Density and bosonic kernels, detailed balance and the static response

1. Premises and conventions

I work in Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1, so that a frequency ω is an energy and an imaginary time τ is an inverse energy. I write Ha and a₀ for the units of energy and length. I consider N electrons in a periodic cell of volume V with a uniform neutralising background, at mean density n = N/V. My premises are these.

(a) The system is in canonical equilibrium at β = 1/(k_B T). The Hamiltonian H has eigenstates |a⟩ with discrete energies E_a, the partition function Z = Σ_a exp(−βE_a) is finite, and state a has the weight w_a = exp(−βE_a)/Z. Angular brackets around an operator denote the thermal average.

(b) H is the kinetic energy −½Σ_j ∇_j² plus a potential energy that is a function of the positions. The mean kinetic energy is finite.

(c) H commutes with the total momentum and with the inversion r_j → −r_j.

(d) The vector q is a non-zero wave vector of the cell.

I define the density fluctuation and its evolution in imaginary time by

ρ(q) = Σ_j exp(−iq·r_j),   ρ(q,τ) = exp(τH) ρ(q) exp(−τH).

The adjoint of ρ(q) is ρ(−q), and both are bounded by N, being sums of N phase factors. The operator ρ(q) lowers the total momentum by q. By (c) the thermal density matrix is diagonal in the total momentum, so an operator that changes this momentum has zero average. With (d) this gives

⟨ρ(q)⟩ = 0,   ⟨ρ(q,τ) ρ(q)⟩ = 0.   (1)

The quantity I take as the output of a quantum Monte Carlo calculation is the correlation function

F(q,τ) = (1/N) ⟨ρ(q,τ) ρ(−q)⟩,   0 ≤ τ ≤ β.   (2)

2. Spectral representation

I take the trace in (2) in the eigenbasis of H and insert a complete set of states |b⟩ between the two density operators. The exponentials in ρ(q,τ) act on ⟨a| and on |b⟩ and give the factor exp[−τ(E_b − E_a)]. The two matrix elements are complex conjugates of each other. With the abbreviation M_ba(q) = |⟨b|ρ(−q)|a⟩|², I have

F(q,τ) = (1/N) Σ_a Σ_b w_a M_ba(q) exp[−τ(E_b − E_a)].

I define the dynamic structure factor by collecting the same terms according to their energy difference:

S(q,ω) = (1/N) Σ_a Σ_b w_a M_ba(q) δ(ω − E_b + E_a).   (3)

In this convention positive ω is energy taken up by the electrons, and S is non-negative. Multiplying (3) by exp(−τω) and integrating restores the double sum, so

F(q,τ) = ∫ S(q,ω) exp(−τω) dω.   (4)

An integral written without limits runs over the whole real axis. All terms are non-negative, so Tonelli's theorem lets me exchange sums and integrals here and in the integration over τ below. At τ = 0, equation (4) gives the total weight of S, which is the static structure factor F(q,0).

3. Detailed balance

I write (3) for −q and −ω and exchange the names of the summation indices a and b:

S(−q,−ω) = (1/N) Σ_a Σ_b w_b M_ab(−q) δ(−ω − E_a + E_b).

Three facts turn this back into (3). The delta function is even, so it equals δ(ω − E_b + E_a). The operators ρ(q) and ρ(−q) are adjoints, so

M_ab(−q) = |⟨a|ρ(q)|b⟩|² = |⟨b|ρ(−q)|a⟩|² = M_ba(q).

Finally, the delta function sets E_b − E_a = ω, so that w_b = w_a exp(−βω). The exponential comes out of the sum and leaves

S(−q,−ω) = exp(−βω) S(q,ω).

To remove the reversal of q, I use the inversion in (c). It is unitary, it maps an eigenbasis of H onto an eigenbasis with the same energies, and it turns ρ(q) into ρ(−q). The sum (3) does not depend on the basis chosen within a degenerate level, because the weights and energy differences are constant there. Hence S(−q,ω) = S(q,ω), and by (4) also F(−q,τ) = F(q,τ). Detailed balance then takes the form

S(q,−ω) = exp(−βω) S(q,ω).   (5)

4. The density kernel

Pairs of states with E_a = E_b contribute an elastic line S₀(q) δ(ω) to (3). I adopt the convention that an integral from 0 to ∞, like one from −∞ to 0, takes half of such a line. I can then split (4) at ω = 0. In the negative half I substitute ω → −ω and use (5):

∫₀^∞ S(q,−ω) exp(τω) dω = ∫₀^∞ S(q,ω) exp[−(β − τ)ω] dω.

Adding the positive half gives

F(q,τ) = ∫₀^∞ S(q,ω) K_S(τ,ω) dω,   (6)

K_S(τ,ω) = exp(−τω) + exp[−(β − τ)ω] = 2 exp(−βω/2) cosh[(β/2 − τ)ω].   (7)

I call K_S the density kernel. At ω = 0 it equals 2, so the half-counted elastic line contributes S₀ to F, as it does in (4). Analytic continuation is the problem of solving (6) for S when F is known. The unknown lives on ω ≥ 0, and (5) supplies the rest.

The substitution τ → β − τ exchanges the two exponentials in (7). Therefore

F(q,τ) = F(q,β − τ),   (8)

and the values on 0 ≤ τ ≤ β/2 fix the whole function. For each ω the hyperbolic cosine in (7) is convex in τ, with its minimum at β/2 and its maximum at the ends of the interval. A superposition with non-negative weights inherits these properties, so F is convex and

F(q,β/2) ≤ F(q,τ) ≤ F(q,0) ≤ N.   (9)

The last inequality follows from (2) and the bound on ρ(q). It shows that the sums above converge on the whole interval.

5. The bosonic kernel

I define the spectral function as the odd combination

A(q,ω) = S(q,ω) − S(q,−ω) = [1 − exp(−βω)] S(q,ω),   (10)

where the second form uses (5). It is non-negative for ω > 0, and the elastic line drops out of it. For ω > 0 I solve (10) for S and insert the result in (6), keeping the elastic line apart:

F(q,τ) = S₀(q) + ∫₀^∞ A(q,ω) K_A(τ,ω) dω.   (11)

The new kernel is K_S divided by 1 − exp(−βω) = 2 exp(−βω/2) sinh(βω/2). In terms of the Bose function n_B(ω) = 1/[exp(βω) − 1] it reads

K_A(τ,ω) = cosh[(β/2 − τ)ω]/sinh(βω/2) = [1 + n_B(ω)] exp(−τω) + n_B(ω) exp(τω).   (12)

This is the bosonic kernel. Its Bose function came from the Boltzmann weights in (5); the exchange symmetry of the electrons did not enter the argument. As ω → 0, the product ωK_A tends to 2/β, so K_A has a pole there. Writing the integrand of (11) as A/ω times ωK_A gives an equivalent equation with a kernel that is finite at ω = 0.

6. The static density response

I give each electron the additional potential energy 2λ cos(q·r). The Hamiltonian becomes H + λB, with B = ρ(q) + ρ(−q). I define the static response at fixed T and N as

χ(q,0) = (1/V) d⟨ρ(q)⟩_λ/dλ at λ = 0,

where the subscript λ marks the average in the perturbed equilibrium. The induced density is then 2λχ(q,0) cos(q·r) to first order.

Since B need not commute with H, I expand the Boltzmann operator by way of D(τ) = exp(τH) exp[−τ(H + λB)]. Differentiation gives

dD/dτ = −λ B(τ) D(τ),   D(0) = 1,

with B(τ) = exp(τH) B exp(−τH). I integrate from 0 to β and put D = 1 on the right-hand side, which is correct to first order. Multiplication by exp(−βH) yields

exp[−β(H + λB)] = exp(−βH) [1 − λ ∫₀^β B(τ) dτ] + O(λ²).

I use this both in the trace with ρ(q) and in the partition function, whose relative change is −λβ⟨B⟩. The quotient is

⟨ρ(q)⟩_λ = ⟨ρ(q)⟩ − λ ∫₀^β [⟨B(τ) ρ(q)⟩ − ⟨B⟩⟨ρ(q)⟩] dτ + O(λ²).

By (1) the single averages vanish, and so does the part of ⟨B(τ) ρ(q)⟩ that contains ρ(q) twice. What remains is ⟨ρ(−q,τ) ρ(q)⟩ = N F(−q,τ) = N F(q,τ). Dividing by V, I obtain

χ(q,0) = −n ∫₀^β F(q,τ) dτ.   (13)

For the spectral form I insert (6) and integrate over τ first. The two exponentials of the kernel have the same integral,

∫₀^β exp(−τω) dτ = ∫₀^β exp[−(β − τ)ω] dτ = [1 − exp(−βω)]/ω,

and hence

χ(q,0) = −2n ∫₀^∞ S(q,ω) [1 − exp(−βω)]/ω dω = −nβS₀(q) − 2n ∫₀^∞ A(q,ω)/ω dω.   (14)

In the last step I used (10), the limit β of the quotient at ω = 0, and the half weight of the elastic line. Equations (5), (6), (8), (13) and (14) are the results I wanted. They hold at any finite β under the premises of section 1, with χ defined to first order in λ.

Two consequences follow at once. The second exponential in (7) stands for the negative frequencies, so these supply half of χ(q,0) at every temperature, however small their weight in S. Also, (9) and (13) make the response non-positive and confine it to

nβF(q,β/2) ≤ −χ(q,0) ≤ nβF(q,0).   (15)

7. Connection with the retarded response

Repeating section 2 with the real-time operator ρ_t(q) = exp(itH) ρ(q) exp(−itH) gives N ∫ S(q,ω) exp(−iωt) dω for ⟨ρ_t(q) ρ(−q)⟩. The opposite order gives the same integral with S(q,−ω). The averaged commutator is therefore N ∫ A(q,ω) exp(−iωt) dω. Kubo's formula for the linear response, at a complex frequency z with Im z > 0, becomes

χ_R(q,z) = −(i/V) ∫₀^∞ exp(izt) ⟨[ρ_t(q), ρ(−q)]⟩ dt = n ∫ A(q,ω)/(z − ω) dω.

I set z = iν with ν > 0 and use the oddness of A to fold the integral:

χ_R(q,iν) = −n ∫₀^∞ A(q,ω) 2ω/(ω² + ν²) dω.   (16)

At a bosonic Matsubara frequency ν = 2πℓ/β, with ℓ a positive integer, exp(iνβ) = 1. The Fourier coefficient of the density kernel is then

∫₀^β exp(iντ) K_S(τ,ω) dτ = [1 − exp(−βω)] [1/(ω − iν) + 1/(ω + iν)].

The last bracket equals 2ω/(ω² + ν²). Comparison with (6), (10) and (16) shows that χ_R(q,iν) = −n ∫₀^β exp(iντ) F(q,τ) dτ at these frequencies. As ν → 0, the right-hand side of (16) tends by monotone convergence to the last term of (14). The equilibrium response χ(q,0) thus equals the zero-frequency limit of the retarded response plus −nβS₀, and the two coincide when there is no elastic line.

8. The first moment

By (b) the potential energy commutes with ρ(−q), and the kinetic energy gives

[H, ρ(−q)] = Σ_j exp(iq·r_j) (q²/2 − iq·∇_j).

In the commutator of ρ(q) with this operator, the gradient of particle j acts on exp(−iq·r_j) and produces q². Summing over the particles,

[ρ(q), [H, ρ(−q)]] = Nq².

I now average the left-hand side in the eigenbasis. The term ⟨ρ(q) [H, ρ(−q)]⟩ equals Σ_a Σ_b w_a M_ba(q) (E_b − E_a), which is N ∫ ωS(q,ω) dω. The term −⟨[H, ρ(−q)] ρ(q)⟩ is the same sum with −q, and by inversion it has the same value. This gives the f-sum rule

∫ ωS(q,ω) dω = ∫₀^∞ ωA(q,ω) dω = q²/2.   (17)

By (4), the slope of F at τ = 0 is therefore −q²/2.

9. The response from a grid of imaginary times

Equation (13) gives χ(q,0) without solving (6) for S. Suppose that the values of F are known at τ_j = jΔτ, with Δτ = β/P and j = 0, …, P. By (8) the two end values are equal, so the trapezoidal rule for (13) is

χ_P = −nΔτ Σ_j F(q,τ_j),   j = 0, …, P − 1.   (18)

Errors of at most η in each value change χ_P by at most nβη. To find the error of the rule itself, I sum the two geometric series in the kernel:

Σ_j K_S(τ_j,ω) = [1 − exp(−βω)] [1 + exp(−ωΔτ)]/[1 − exp(−ωΔτ)] = [1 − exp(−βω)] coth(ωΔτ/2).

Compared with (14), the rule multiplies the contribution of each frequency by x coth x, where x = ωΔτ/2, and leaves the elastic term unchanged.

For x > 0 this factor lies between 1 and 1 + x²/3. To prove it I expand x cosh x − sinh x and (1 + x²/3) sinh x − x cosh x in odd powers of x. The coefficients of x^(2k+1) are 2k/(2k + 1)! and 4k(k − 1)/[3(2k + 1)!], and neither is negative for any integer k ≥ 0. Inserting the upper bound in (14) turns the excess into (nΔτ²/6) ∫₀^∞ ωA dω, which (17) fixes. Thus, whatever the shape of the spectrum,

0 ≤ χ(q,0) − χ_P ≤ nq²Δτ²/12.   (19)

10. Illustration: an electron gas with one plasmon pole

I take the spin-unpolarised uniform electron gas at the sodium density, specified by r_s = 3.93. The density, Fermi wave number, Fermi energy and plasma frequency are defined by

n = 3/(4πr_s³),   k_F = (3π²n)^(1/3),   E_F = k_F²/2,   ω_p² = 4πn.

Their values are n = 0.00393 a₀⁻³, k_F = 0.488 a₀⁻¹, E_F = 3.24 eV and ω_p = 6.05 eV. I choose q = 0.5 k_F and k_B T = 0.5 E_F, which means T = 1.88 × 10⁴ K and β = 16.8 Ha⁻¹.

My model has no elastic line and a single pole at positive frequency, A(q,ω) = A₁ δ(ω − Ω). For its position I assume

Ω² = ω_p² + γk_F²q²,

with the assumed coefficient γ = 0.6. All results below belong to this model. The pole lies at Ω = 6.55 eV, so that βΩ = 4.04.

The sum rule (17) fixes the strength, A₁ = ½q²/Ω = 0.124. Equations (10) and (5) then give

S(q,ω) = W₊ δ(ω − Ω) + W₋ δ(ω + Ω),   W₊ = A₁[1 + n_B(Ω)],   W₋ = A₁n_B(Ω).

The weights are W₊ = 0.126 and W₋ = 0.00222, in the ratio W₋/W₊ = exp(−βΩ) = 0.0176. From (11) and (12),

F(q,τ) = ½(q²/Ω) cosh[(β/2 − τ)Ω]/sinh(βΩ/2).

The table lists the contributions of the two lines to (4) and their sum.

τ/β | W₊ exp(−τΩ) | W₋ exp(τΩ) | F(q,τ)
0 | 0.12605 | 0.00222 | 0.12827
1/4 | 0.04593 | 0.00610 | 0.05203
1/2 | 0.01674 | 0.01674 | 0.03347
3/4 | 0.00610 | 0.04593 | 0.05203
1 | 0.00222 | 0.12605 | 0.12827

Each line's column is the other's read backwards, which is the symmetry (8). The line at −Ω carries 1.73 % of the static structure factor and half of the area under F.

The contributions of the two lines cross at τ = β/2, where their sum F has its minimum of 0.0335. I plot all three against τ/β for the model at q = 0.5 k_F and k_B T = 0.5 E_F, where βΩ = 4.04. The contribution of the line at −Ω starts from only W₋ = 0.00222 but grows to W₊ = 0.126 at τ = β, and as the mirror image of the other it encloses the same area.

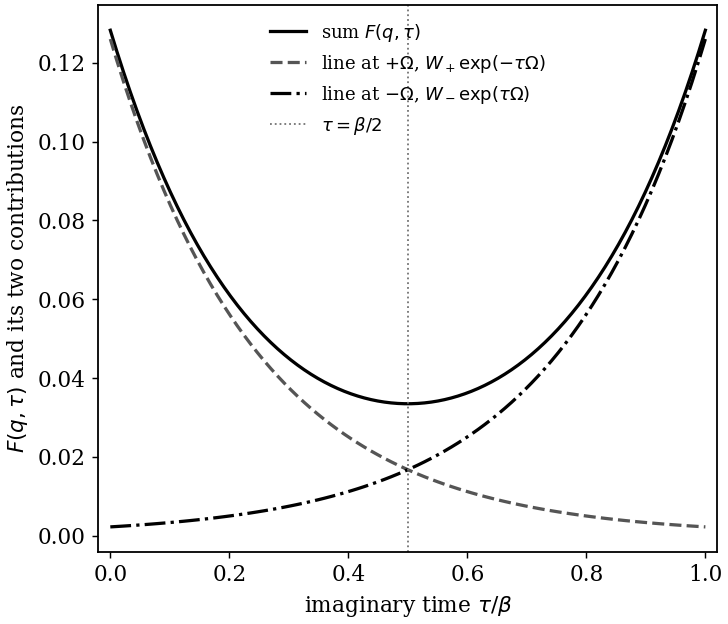

The integral of the hyperbolic cosine over the interval is 2 sinh(βΩ/2)/Ω, so the area is q²/Ω² = 1.03 Ha⁻¹. The thermal factor has cancelled, and (13) gives

χ(q,0) = −nq²/Ω² = −0.004046 Ha⁻¹ a₀⁻³ = −1.003 eV⁻¹ nm⁻³.

The spectral form (14) gives −2n(A₁/Ω), which is the same expression. The magnitude lies between the two bounds of (15), which are 0.00221 and 0.00846 Ha⁻¹ a₀⁻³.

With P = 8 intervals, the sum (18) gives χ_P = −0.004131 Ha⁻¹ a₀⁻³. Its magnitude is too large by 2.114 %, within the limit of 2.123 % set by (19).

By Poisson's equation the induced density adds (4π/q²)χ(q,0)λ to the applied amplitude λ. I define the inverse static dielectric function as the ratio of this total amplitude to the applied one, and find for the model

1/ε(q,0) = 1 + (4π/q²) χ(q,0) = 1 − ω_p²/Ω² = 0.147,

that is, ε(q,0) = 6.79.